\paragraph{The question.} A model semiconductor channel is a single-layer random alloy on an infinite square lattice, with one orbital per site and one electron. Its Hamiltonian is
\begin{equation}
H=H_0+V,\qquad H_0=-t\sum_{\langle n,m\rangle}\bigl(|n\rangle\langle m|+|m\rangle\langle n|\bigr),\qquad V=\sum_n e_n|n\rangle\langle n| ,
\end{equation}
where $t>0$ and each nearest-neighbour pair is counted once. Independently at each site, $e_n=\Delta>0$ (species B) with probability $x$ and $e_n=0$ (species A) with probability $1-x$, where $0<x<1$. The assumed parameters are $t=$ 50 meV and $\Delta=$ 500 meV. How does the gap between the A-like and B-like states respond when the offset, the hopping, the composition, the number of layers or the sharpness of the site energies is changed?

\paragraph{The pure bands.} Plane waves with wave vector $\mathbf k$ and lattice constant $a$ give
\begin{equation}
\varepsilon(\mathbf k)=-2t(\cos k_xa+\cos k_ya),\qquad \sigma(H_0)=[-4t,4t].
\end{equation}
The full bandwidth is $8t$ and the norm is $\|H_0\|=4t$. Pure A has the spectrum $[-4t,4t]$, and pure B has $[\Delta-4t,\Delta+4t]$.

\paragraph{A common gap of the pure bands survives in the alloy.} Let $d$ be the distance from a real energy $E$ to the set $\{0,\Delta\}$. If $E$ lies outside both pure bands, then $d>4t$. Factor
\begin{equation}
E-H=(E-V)\bigl[1-(E-V)^{-1}H_0\bigr].
\end{equation}
Since $\|(E-V)^{-1}H_0\|\le 4t/d<1$, the bracket is inverted by a geometric series, and
\begin{equation}
\|(E-H)^{-1}\|\le\frac{1}{d-4t}.
\end{equation}
So $E$ is outside the spectrum for every arrangement of A and B. This is the Saxon--Hutner statement for the present model. Averaging over arrangements cannot raise a common norm bound, so the averaged Green's function obeys the same inequality.

\paragraph{The alloy spectrum almost surely fills both pure bands.} The inclusion alone would permit a wider gap. To exclude that, take an $L\times L$ box, $L\ge2$, occupied by one species with site energy $e$. Let $\varphi$ be a plane wave of unit amplitude inside the box and zero outside. The vector $(H-\varepsilon(\mathbf k)-e)\varphi$ vanishes except at the border:
\begin{itemize}
\item $4L$ sites just outside have amplitude of modulus $t$;
\item $4(L-2)$ side sites just inside have amplitude of modulus $t$;
\item four corner sites have amplitude of modulus at most $2t$.
\end{itemize}
With $\|\varphi\|=L$ this gives
\begin{equation}
\frac{\|(H-\varepsilon(\mathbf k)-e)\varphi\|}{\|\varphi\|}\le\frac{t\sqrt{8(L+1)}}{L}.
\end{equation}
For a self-adjoint $H$, the left side bounds the distance from $\varepsilon(\mathbf k)+e$ to the spectrum. Infinitely many disjoint boxes are independent, and each is pure with the same positive probability. Hence, with probability one, pure boxes of both species occur for every $L$. Letting $L\to\infty$ and using that the spectrum is closed,
\begin{equation}
\sigma(H)=[-4t,4t]\cup[\Delta-4t,\Delta+4t]\quad\text{almost surely}.
\end{equation}
For $\Delta>8t$ the gap is therefore
\begin{equation}
G=\Delta-8t .
\end{equation}
The starting value is $G=$ 100 meV.

\paragraph{Change 1: a larger offset.} Reasoning: the B interval moves up rigidly while the A interval stays, so the gap widens by the full change in $\Delta$. Calculation: raising $\Delta$ to 540 meV gives $G=$ 140 meV, an increase of 40 meV.

\paragraph{Change 2: stronger hopping.} Reasoning: both intervals broaden about fixed centres. The top of the lower one rises by $4\,\delta t$ and the bottom of the upper one falls by $4\,\delta t$, so
\begin{equation}
\delta G=-8\,\delta t .
\end{equation}
Calculation: raising $t$ to 55 meV at the original offset gives $G=$ 60 meV, a decrease of 40 meV. The intervals touch at $t=\Delta/8=$ 62.5 meV. At $t=$ 70 meV they overlap, and the spectrum is the single interval $[-4t,\Delta+4t]$ of width 1060 meV.

The hopping $t$ is varied in the figure, which shows the edges of the A and B intervals at fixed $\Delta=$ 500 meV. The two inner edges approach each other linearly and meet at $t=$ 62.5 meV, where the gap closes. Beyond that point they cross and lie inside the single merged interval, which is bounded by the two outer edges.

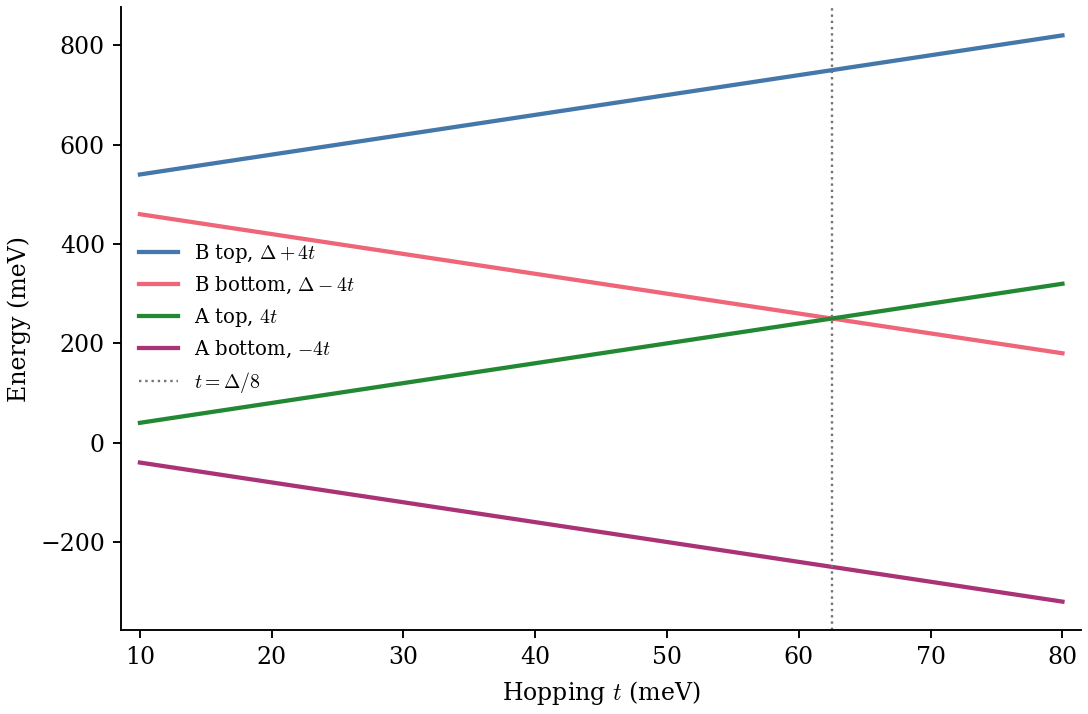

\paragraph{Change 3: more B sites.} Reasoning: $x$ does not enter the two intervals while $0<x<1$, so the gap does not respond. What changes is the number of states on either side. To count them, take a finite periodic piece and replace $H_0$ by $sH_0$, with $s$ running from 0 to 1. The resolvent bound keeps the interval $(4t,\Delta-4t)$ empty throughout, so no eigenvalue crosses it. At $s=0$ the states below it are the A sites. By the law of large numbers, the number of states per site below the gap is
\begin{equation}
N_<=1-x .
\end{equation}
Calculation: raising $x$ from 0.1 to 0.3 leaves $G=$ 100 meV and lowers $N_<$ from 0.900 to 0.700. The edge of the B interval does not slide away as $x\to0$; its weight goes to zero. At $x=0$ the interval is absent.

\paragraph{Change 4: a second layer.} Place an identical lattice directly above the first, with independent occupation and an assumed interlayer hopping $-t'$, $t'=$ 30 meV. Reasoning: the even and odd combinations of the layers shift the band of $H_0$ by $-t'$ and $+t'$. Since $t'<4t$, the shifted bands overlap, and $\sigma(H_0)=[-4t-t',4t+t']$. The factorisation holds with $\|H_0\|=4t+t'$, and pure boxes spanning both layers fill the intervals. Each edge facing the gap moves inward by $t'$:
\begin{equation}
G=\Delta-8t-2t' .
\end{equation}
Calculation: the gap becomes 40 meV, a decrease of 60 meV.

\paragraph{Change 5: blurred site energies.} Return to one layer and add to every $e_n$ an independent shift, distributed uniformly on $[-\eta,\eta]$, with assumed $\eta=$ 20 meV. Reasoning: the allowed site energies now form $[-\eta,\eta]\cup[\Delta-\eta,\Delta+\eta]$. Large boxes with all A energies arbitrarily near $+\eta$, or all B energies arbitrarily near $\Delta-\eta$, have positive probability. They occur almost surely and carry the band edges inward:
\begin{equation}
G=\Delta-8t-2\eta .
\end{equation}
Calculation: the gap becomes 60 meV, a decrease of 40 meV. Another distribution with the same support, however small its weight near $\pm\eta$, gives the same gap, because the argument uses positive probability and not variance.

\paragraph{Gaps inside the spectrum of $H_0$.} The inclusion $\sigma(H)\subseteq\sigma(H_0)+\{0,\Delta\}$ used the fact that $\sigma(H_0)$ is an interval. Suppose instead that the lattice consists of isolated pairs with coupling $-w$, $w>0$. Then $\sigma(H_0)=\{-w,w\}$, pure A has levels $\pm w$, and pure B has levels $\Delta\pm w$. A mixed pair has the lower level
\begin{equation}
\mu=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+w^2},\qquad -w<\mu<\min(w,\Delta-w).
\end{equation}
The inequalities follow from $\mu<0$ and from $|w-\Delta/2|<\sqrt{\Delta^2/4+w^2}<w+\Delta/2$. Thus $\mu$ lies in a gap common to both pure crystals. For a bounded $H_0$ whose spectrum has internal gaps, the factorisation, taken about the centre of the spectrum, still gives
\begin{equation}
\sigma(H)\subseteq[\min\sigma(H_0),\max\sigma(H_0)]+\{0,\Delta\}.
\end{equation}
The gap between the two species is then protected when $\Delta$ exceeds the full width $\max\sigma(H_0)-\min\sigma(H_0)$, whereas a gap inside $\sigma(H_0)$ has no such protection.